Dear colleague,

The slow broadening of transverse energy in an axial channel is governed by one diffusion equation,

$$\frac{\partial g}{\partial z}=\frac{\partial}{\partial E_t}\left[A\,D\,\frac{\partial}{\partial E_t}\left(\frac{g}{A}\right)\right],\qquad D(E_t)=\frac{1}{A}\int_{U<E_t}(E_t-U)\,s\,d^2r .\tag{1}$$

Below I derive it twice, first from the flow of protons in phase space and then from the statistics of single deflections. A model of 1 MeV protons along a ⟨110⟩ axis of germanium then puts numbers into it.

## Conventions

Depth along the axis is $z$. The proton has mass $M$, constant kinetic energy $E$ and momentum $p=\sqrt{2ME}$, treated non-relativistically. Its small angle to the axis is the two-component vector $\boldsymbol\theta=\mathbf p_t/p$, so the transverse kinetic energy is $K=p_t^2/2M=E\theta^2$. The atomic rows act through a static continuum potential $U(\mathbf r)\ge 0$, periodic in the transverse plane, with minimum zero. The transverse energy is $E_t=U+K$.

Let $g(E_t,z)\,dE_t$ be the fraction of protons in $dE_t$, and $A(E_t)$ the area per cell where $U<E_t$. Scattering beyond the continuum potential gives random deflections $\Delta\boldsymbol\theta$ with zero mean and no preferred transverse direction. Their mean square, summed over both components, grows at the rate $d\langle\theta^2\rangle/dz$, and

$$s(\mathbf r)=E\,\frac{d\langle\theta^2\rangle}{dz}$$

is the local heating rate, taken to depend on position alone.

Between appreciable changes of $E_t$, the motion is assumed to spread protons uniformly over their transverse energy shell. The weight of the shell at position $\mathbf r$ is

$$\int d^2p_t\;\delta\!\left(E_t-U-\frac{p_t^2}{2M}\right)=2\pi M\quad\text{where }U<E_t,$$

and zero elsewhere. This weight does not depend on $\mathbf r$, so protons of given $E_t$ are spread evenly over the accessible area. I write $\langle\cdot\rangle_A$ for the average over that area; thus $D=\langle Ks\rangle_A$. If the phase-space density is $F(E_t,z)$, integration over the cell gives

$$g=2\pi M\,A\,F.\tag{2}$$

## First derivation: flow through an energy surface

Each component of transverse momentum receives half of the mean-square deflection. Its variance therefore grows per unit depth by

$$\frac{p^2}{2}\,\frac{d\langle\theta^2\rangle}{dz}=\frac{p^2 s}{2E}=Ms .$$

For small kicks, the phase-space density $f(\mathbf r,\mathbf p_t,z)$ then obeys

$$\frac{\partial f}{\partial z}+\frac{M}{p}\left(\frac{\mathbf p_t}{M}\cdot\nabla_r f-\nabla U\cdot\nabla_{p}f\right)=\frac{Ms}{2}\,\nabla_p^2 f .$$

Integrate this over the region of phase space with transverse energy below $E_t$. The bracket describes an incompressible flow that conserves transverse energy. It carries nothing through the energy surface, and its fluxes through opposite cell edges cancel. Its integral is zero.

For the scattering term put $f=F$. At fixed $\mathbf r$ the region is a disc in momentum of radius $p_m$, with $p_m^2=2M(E_t-U)$. The divergence theorem in the momentum plane gives

$$\frac{Ms}{2}\int\nabla_p^2F\,d^2p_t=\frac{Ms}{2}\,2\pi p_m\,\frac{p_m}{M}\,\frac{\partial F}{\partial E_t}=2\pi M\,s\,(E_t-U)\,\frac{\partial F}{\partial E_t}.$$

Integrating over the accessible area and using (2),

$$\frac{\partial}{\partial z}\int_0^{E_t}g\,dE'=2\pi M\,A D\,\frac{\partial F}{\partial E_t}=A D\,\frac{\partial}{\partial E_t}\left(\frac gA\right).$$

Differentiating with respect to $E_t$ yields (1).

## Second derivation: moments of single deflections

A deflection happens at fixed position, so $U$ does not change and

$$\Delta E_t=E\left(2\boldsymbol\theta\cdot\Delta\boldsymbol\theta+|\Delta\boldsymbol\theta|^2\right).$$

The linear term averages to zero, and the mean gain per unit depth is $s$. In the square, the leading term is $4E^2(\boldsymbol\theta\cdot\Delta\boldsymbol\theta)^2$. Averaging over directions gives a factor $\tfrac12$, so the mean-square change per unit depth is

$$4E^2\theta^2\cdot\frac12\,\frac{d\langle\theta^2\rangle}{dz}=2Ks .$$

Higher moments are dropped because the kicks are small. Averaged over the accessible area, the two rates are $\langle s\rangle_A$ and $2D$.

Take a smooth test function $\varphi(E_t)$ that vanishes near the ends of the energy range. Expanding its change to second order,

$$\frac{d}{dz}\int\varphi\,g\,dE_t=\int g\left(\langle s\rangle_A\,\varphi'+D\,\varphi''\right)dE_t .$$

Integration by parts, for arbitrary $\varphi$, gives

$$\frac{\partial g}{\partial z}=-\frac{\partial}{\partial E_t}\left(\langle s\rangle_A\,g\right)+\frac{\partial^2}{\partial E_t^2}(Dg).\tag{3}$$

Drift and diffusion are linked. Differentiate $AD=\int_{U<E_t}(E_t-U)\,s\,d^2r$. The moving boundary contributes nothing, since the integrand vanishes where $U=E_t$. What remains is

$$\frac{d(AD)}{dE_t}=\int_{U<E_t}s\,d^2r=A\,\langle s\rangle_A .\tag{4}$$

Now write $Dg=(AD)(g/A)$ and insert (4):

$$\frac{\partial(Dg)}{\partial E_t}-\langle s\rangle_A\,g=AD\,\frac{\partial}{\partial E_t}\left(\frac gA\right).$$

With this, (3) becomes (1).

The upward current through $E_t$ is $J=-AD\,\partial(g/A)/\partial E_t$. It vanishes for $g\propto A$, the uniform phase-space density, even though the mean drift $\langle s\rangle_A$ is positive: the diffusive part of the current cancels the drift.

## Numbers for a model channel

Give each row a circular cell of radius $r_0$ and area $A_0$, and let $y=r^2/r_0^2$. The model takes

$$U=U_0\ln\frac1y,\qquad s=s_0+\frac{s_1}{y},$$

with assumed parameters $U_0=$ 100 eV, $s_0=$ 0.01 eV/nm and $s_1=$ 0.002 eV/nm. The results are those of the model. A proton with $E_t=U_0$ crosses the cell edge, where $U=0$, at $\theta=\sqrt{U_0/E}=$ 10 mrad.

With $x=E_t/U_0$, the accessible region is $e^{-x}<y<1$, and the integrals give

$$A=A_0(1-e^{-x}),\qquad \langle s\rangle_A=s_0+\frac{s_1x}{1-e^{-x}},$$

$$D=U_0\,\frac{s_0(x-1+e^{-x})+\tfrac12 s_1x^2}{1-e^{-x}} .$$

At $x=1$ the drift is 0.0132 eV/nm and $D$ is 0.740 eV²/nm.

Let the beam enter parallel to the axis, spread evenly over the cell, with no change of transverse momentum at the surface. Then $E_t=U(\mathbf r)$ at entry, and $g=e^{-x}/U_0$. Use this as the starting distribution of (1), after the protons have spread over their shells. The initial upward current is

$$J=\frac{1}{U_0}\left[s_0(x-1+e^{-x})+\tfrac12 s_1x^2\right]\frac{e^x}{(e^x-1)^2}.$$

Through $E_t=U_0$ it carries 4.31 percent of the beam per micrometre. This is the starting rate at which the population below that threshold falls.

The mean transverse energy grows at the rate $\int J\,dE_t=\int\langle s\rangle_A\,g\,dE_t$, because $E_tJ$ and $Dg$ vanish at both ends. Expanding $1/(1-e^{-x})$ in powers of $e^{-x}$ turns the $s_1$ part into $\sum_{n\ge1}1/n^2$, so

$$\frac{d\,\overline{E_t}}{dz}=s_0+\frac{\pi^2}{6}\,s_1 ,$$

which is 0.0133 eV/nm at the start.

The full initial current $J$ is compared with its drift part $\langle s\rangle_A\,g$ as a function of $E_t/U_0$, for the parallel beam with $U_0=$ 100 eV, $s_0=$ 0.01 eV/nm and $s_1=$ 0.002 eV/nm. Diffusion lowers the current at small $E_t$ and raises it at large $E_t$, with the crossing a little above $E_t=U_0$. Over the whole energy range the areas under the two curves are equal, so drift alone gives the correct growth of the mean but not the flow through a given energy.

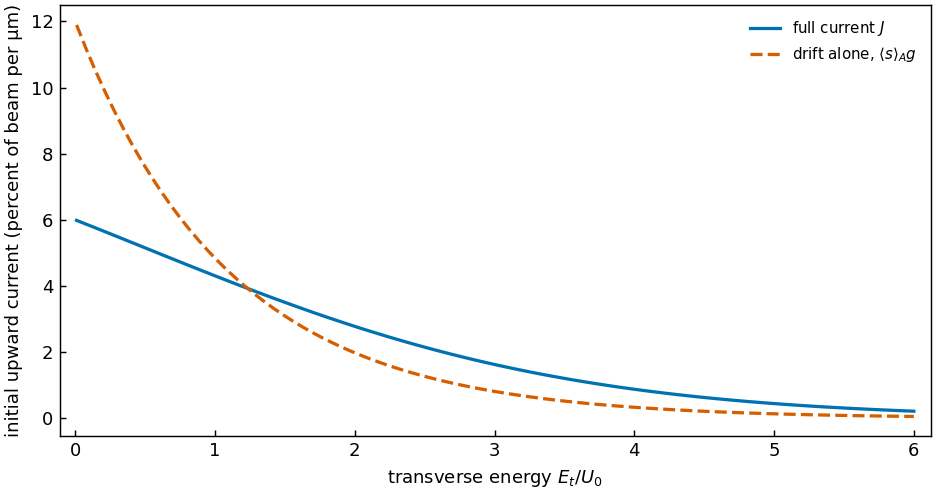

## What each route assumes

Both routes use constant $E$, small angles, a static $U$, isotropic small kicks of zero mean, a heating rate that depends on position alone, and spreading over the energy shell in a depth much shorter than that in which $g$ changes.

**The first route** further assumes that scattering acts on the phase-space density as diffusion in transverse momentum, and that $f$ may be replaced by $F(E_t,z)$ in the scattering term. It uses the incompressibility of the transverse motion and the periodicity of the cell. It needs no separate calculation of the drift.

**The second route** assumes that successive energy changes depend on the past through the current $E_t$ alone, and that their moments beyond the second can be dropped. It uses the even spread over the accessible area to average the two moments. The preservation of uniform phase-space density is not put in as a separate condition; it follows from (4).